# Loose motions and locked-in stress

Push a network and count the ways it moves without resistance: those are its zero modes, $Z$. Leave it alone and ask how many independent patterns of internal stress it could hold: that is the number of redundant constraints, $S$. One is a test of motion, the other of force. Our model has $N=90$ atoms in the ratio Ge₂Sb₂Te₅, with four, three and two bonds each and no Te–Te bonds. The atoms sit at random positions, so we are testing this network's connectivity, not the real glass structure.

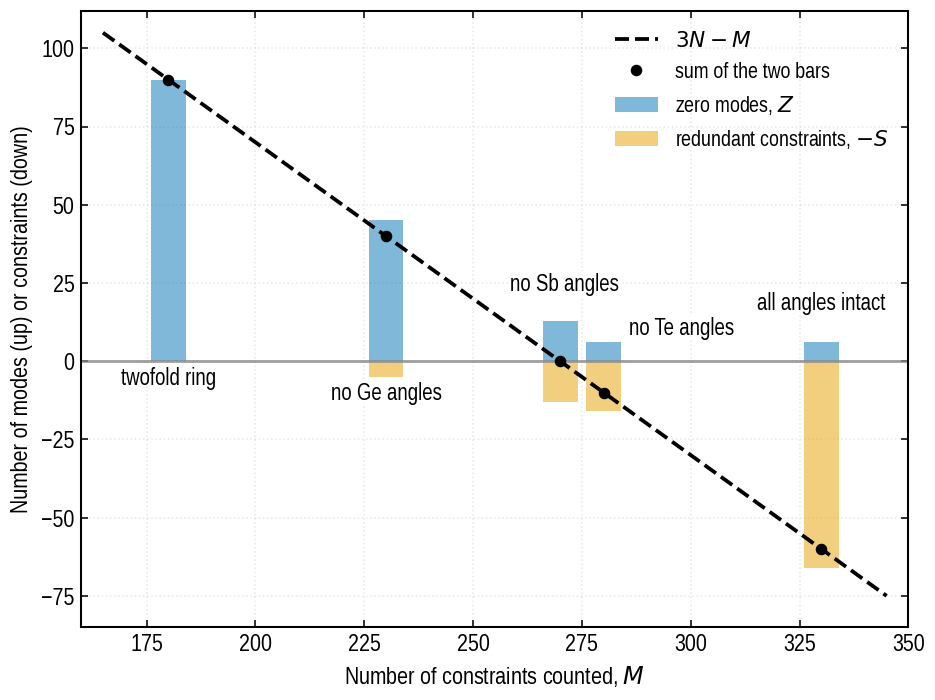

The dashed line ties the two together: $Z-S=3N-M$. An independent constraint removes a motion; a redundant one adds a possible stress.

Start at the far right and step to "no Te angles". We have dropped 50 constraints. Watch the blue bar. It tells you, without any force measurement, how much the orange bar must shrink: by all 50.

Now step to "no Sb angles". The dot sits on zero, so constraints and coordinates balance. Compare the two bars there. Take six rigid motions off the blue one, and about seven internal motions remain. The orange bar tells you that the same network can still hold stress. Balance fixes only the difference; constraints wasted in one place are missing in another.